# Commutant criterion without full rank: a wrong attempt and its repair

## Model and conventions

Set $\hbar=1$ and take a finite-dimensional Hilbert space. The Lindblad generator and its adjoint under the trace inner product are

$$\mathcal L\rho=-i[H,\rho]+\sum_k\Big(L_k\rho L_k^\dagger-\tfrac12\{L_k^\dagger L_k,\rho\}\Big),$$

$$\mathcal L^\dagger X=i[H,X]+\sum_k\Big(L_k^\dagger XL_k-\tfrac12\{L_k^\dagger L_k,X\}\Big).$$

A *steady state* is a density matrix with $\mathcal L\rho=0$. A *fixed point* is an operator with $\mathcal L^\dagger X=0$; its mean is conserved. The *commutant* $\mathcal C=\{H,L_k,L_k^\dagger\}'$ consists of the operators that commute with $H$ and with every $L_k$ and $L_k^\dagger$.

Model two ¹H nuclei as uncoupled spins 1/2 with a common Larmor frequency $\omega>0$. Call the lower and upper Zeeman levels $g$ and $e$, write spin 1 first in a ket, and let $\sigma_j=|g\rangle\langle e|$ act on spin $j$. Then

$$H=\omega N,\qquad N=\sigma_1^\dagger\sigma_1+\sigma_2^\dagger\sigma_2,$$

and the polarisation per spin is $\Pi=1-\langle N\rangle$.

Transverse field noise is taken as Markovian, with rate $\gamma>0$, thermal occupation $\bar n$, and amplitudes $a,b>0$ at the two spins, $a^2+b^2=1$. A noise source with lowering operator $K$ contributes the jump operators $\sqrt{\gamma(\bar n+1)}\,K$ and $\sqrt{\gamma\bar n}\,K^\dagger$.

- **Independent noise:** two sources, $K=a\sigma_1$ and $K=b\sigma_2$.
- **Correlated noise:** one source, $K=A=a\sigma_1+b\sigma_2$.

Put $c=a^2-b^2$ and $s=2ab$, so that $c^2+s^2=1$. Unless stated otherwise, $a\ne b$ and the bath is at zero temperature, $\bar n=0$. We seek the polarisation at long times.

## The attempt (wrong)

**Step 1.** For correlated noise, an element of $\mathcal C$ commutes with $A$ and $A^\dagger$, hence with

$$A'=\tfrac12\big[A,[A^\dagger,A]\big]=a^3\sigma_1+b^3\sigma_2 .$$

**Step 2.** It therefore commutes with

$$\sigma_1=\frac{A'-b^2A}{ac},\qquad \sigma_2=\frac{a^2A-A'}{bc},$$

and likewise with their adjoints. These generate all $4\times4$ matrices, so $\mathcal C=\mathbb C\,\mathbb 1$. For independent noise the jump operators are multiples of the $\sigma_j$, and the commutant is the same.

**Step 3.** The commutant is trivial, so the steady state is unique for both kinds of noise.

**Step 4.** The state $|gg\rangle$ is stationary. The long-time average of any solution is a steady state, so it must be $|gg\rangle\langle gg|$.

**Wrong answer:** the spins end with $\Pi=1$ for every preparation, whether the noise is correlated or not.

## The symptom

Use the orthonormal basis $|gg\rangle,|B\rangle,|D\rangle,|ee\rangle$, with projectors $P_0,P_B,P_D,P_2$, where

$$|B\rangle=a|eg\rangle+b|ge\rangle,\qquad |D\rangle=a|ge\rangle-b|eg\rangle .$$

In this basis

$$A=|gg\rangle\langle B|+\big(s|B\rangle+c|D\rangle\big)\langle ee|,\qquad A^\dagger A=P_B+P_2. \tag{1}$$

Thus $A|D\rangle=0$ and $H|D\rangle=\omega|D\rangle$. Correlated noise has two dark levels, $|gg\rangle$ and $|D\rangle$. Spins prepared in $|D\rangle$ stay there with $\Pi=0$, against the predicted $\Pi=1$.

## The faulty line

Steps 1 and 2 are correct, and Step 4 follows from Step 3. **Step 3 is the fault:** it drops a hypothesis.

**Criterion (Spohn, Frigerio, Evans).** *If a steady state $\rho_*$ of full rank exists*, the fixed points of $\mathcal L^\dagger$ are the elements of $\mathcal C$, and the steady state is unique if and only if $\mathcal C=\mathbb C\,\mathbb 1$.

**Proof.** Every element of $\mathcal C$ is a fixed point, by inspection of $\mathcal L^\dagger$. For the converse, expand the products to obtain, for any $X$,

$$\mathcal L^\dagger(X^\dagger X)-X^\dagger\mathcal L^\dagger(X)-\mathcal L^\dagger(X^\dagger)X=\sum_k[L_k,X]^\dagger[L_k,X]. \tag{2}$$

Let $X$ be a fixed point; then so is $X^\dagger$. Take the mean of (2) in a steady state $\rho_*$. The left side vanishes, leaving

$$\sum_k\operatorname{tr}\big(\rho_*[L_k,X]^\dagger[L_k,X]\big)=0.$$

Each term is non-negative, so

$$[L_k,X]\,\rho_*^{1/2}=0\quad\text{for all }k. \tag{3}$$

**Full rank enters here:** it makes $\rho_*^{1/2}$ invertible and gives $[L_k,X]=0$. The same argument for $X^\dagger$ gives $[L_k^\dagger,X]=0$. Then $\mathcal L^\dagger X=0$ reduces to $[H,X]=0$, and $X\in\mathcal C$.

The kernels of $\mathcal L$ and $\mathcal L^\dagger$ have equal dimension, so a trivial commutant gives a unique steady state. A nontrivial commutant is closed under products and adjoints, and so contains a projector $P\ne0,\mathbb 1$. After normalisation, $P\rho_*P$ and $(\mathbb 1-P)\rho_*(\mathbb 1-P)$ are two distinct steady states. ∎

At $\bar n=0$ both kinds of noise give $\mathcal L^\dagger P_2=-\gamma P_2$. Every steady state therefore has $\langle P_2\rangle=0$, and none has full rank. Equation (3) then constrains $[L_k,X]$ on the support of $\rho_*$ and leaves it free elsewhere.

## The mended derivation

### Correlated noise at zero temperature

Solve the dynamics directly. From (1),

$$\mathcal L^\dagger P_2=-\gamma P_2,\qquad \mathcal L^\dagger P_B=\gamma(s^2P_2-P_B),\qquad \mathcal L^\dagger P_D=\gamma c^2P_2 .$$

The populations of $|ee\rangle$ and $|B\rangle$ decay to zero, and

$$J=P_D+c^2P_2$$

is a fixed point. It lies outside the commutant, because

$$[A,J]=cs\,\big(c|B\rangle-s|D\rangle\big)\langle ee|\ne0 .$$

For $X=J$ the right side of (2) is $\gamma c^2s^2P_2$. This operator is nonzero, yet its mean vanishes in every steady state. That is how $J$ escapes the criterion.

On the span of $|gg\rangle$ and $|D\rangle$ the dissipator vanishes, and the coherence between the two levels rotates at frequency $\omega$. The steady states are therefore the mixtures $(1-p)P_0+pP_D$ with $0\le p\le1$.

An initial state that commutes with $H$ never develops this coherence, since $\mathcal L$ commutes with $[H,\cdot\,]$. Conservation of $\langle J\rangle$ fixes $p$ at the initial mean $\langle J\rangle_0$:

$$\rho_\infty=\big(1-\langle J\rangle_0\big)P_0+\langle J\rangle_0P_D,\qquad \Pi_\infty=1-\langle J\rangle_0 . \tag{4}$$

### Independent noise at zero temperature

The means of $\sigma_1^\dagger\sigma_1$ and $\sigma_2^\dagger\sigma_2$ decay at the rates $\gamma a^2$ and $\gamma b^2$. Hence $\langle N\rangle\to0$, and $P_0$ is the unique steady state. The attempt reached the right answer here by an invalid argument. The two noise models share a commutant and differ in their steady states, so the commutant alone cannot decide uniqueness.

### Either noise at positive temperature

For $\bar n>0$ put $x=\bar n/(\bar n+1)$ and $\rho_*\propto x^N$. Each $K$ lowers $N$ by one, so $K\rho_*=x\rho_*K$. The contribution of one source to $\mathcal L\rho_*$ is

$$\gamma\rho_*\Big[(\bar n+1)\big(xKK^\dagger-K^\dagger K\big)+\bar n\big(x^{-1}K^\dagger K-KK^\dagger\big)\Big]=0 .$$

Also $[H,\rho_*]=0$. This steady state has full rank, so the criterion applies. By Steps 1 and 2 it is unique for both kinds of noise, with $\Pi_*=1/(2\bar n+1)$.

For correlated noise with $a=b$, Step 2 fails because $c=0$. The operator that exchanges the spins then belongs to $\mathcal C$, and the criterion shows that the steady state is not unique.

## Size of the error

By (4), the attempt overestimates the final polarisation under correlated noise at $\bar n=0$ by $\langle J\rangle_0$, whatever the values of $\gamma$ and $\omega$. This is also the trace distance $\tfrac12\|\rho_\infty-P_0\|_1$ between the correct and the claimed state.

Take an assumed amplitude ratio $b/a$ of 0.5, for which $c$ is 0.60. The model gives:

| Initial state | $\langle J\rangle_0$ | $\Pi_\infty$, attempt | $\Pi_\infty$, correct | Error |
|---|---|---|---|---|
| $ee$ | $c^2$ | 1 | 0.64 | 0.36 |
| $eg$ | $b^2$ | 1 | 0.80 | 0.20 |
| $ge$ | $a^2$ | 1 | 0.20 | 0.80 |
| unpolarised, $\mathbb 1/4$ | $(1+c^2)/4$ | 1 | 0.66 | 0.34 |

For unpolarised spins the claimed polarisation exceeds the correct one by 51.5 % of the latter. For independent noise the error is zero in every row.

At small positive $\bar n$ the deficit under correlated noise persists as a long transient. The emission term annihilates $J$, so

$$\mathcal L^\dagger J=\gamma\bar n\Big(AJA^\dagger-\tfrac12\{AA^\dagger,J\}\Big).$$

The operator norms of $A$ and $J$ are both 1, which gives $|d\langle J\rangle/dt|\le2\gamma\bar n$. Since $N=P_B+P_D+2P_2\ge J$,

$$\Pi(t)\le1-\langle J\rangle_0+2\gamma\bar n t .$$

For an assumed $\bar n$ of 0.001 and an unpolarised start, the polarisation at a reduced time $\gamma t$ of 10 is at most 0.680, although the unique steady state has polarisation 0.998.

How long does the deficit last? The plot follows $\Pi(t)$ from an unpolarised start for both kinds of noise at $b/a$ = 0.5 and $\bar n$ = 0.001, together with the bound and the correlated result at $\bar n=0$. Independent noise takes the spins straight to $\Pi_*$, whereas under correlated noise they stall near the zero-temperature value 0.66 and approach the same $\Pi_*$ only at times $\gamma t$ well beyond $1/\bar n$.

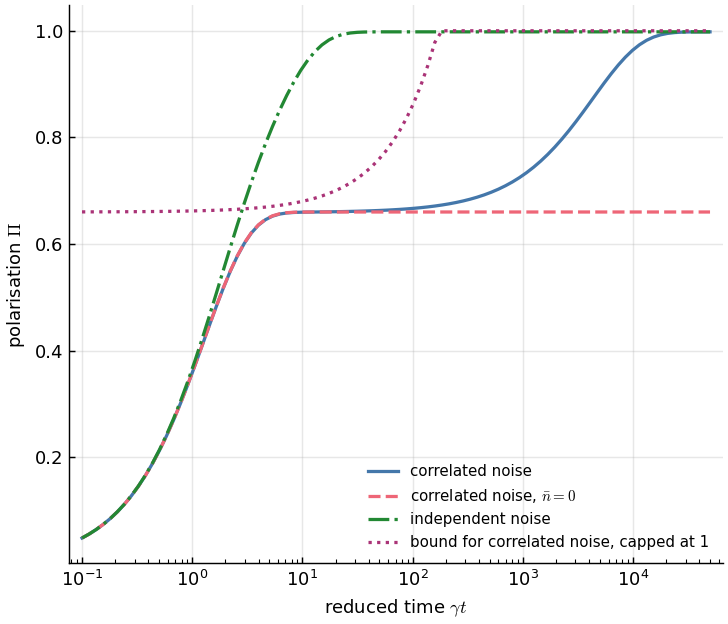

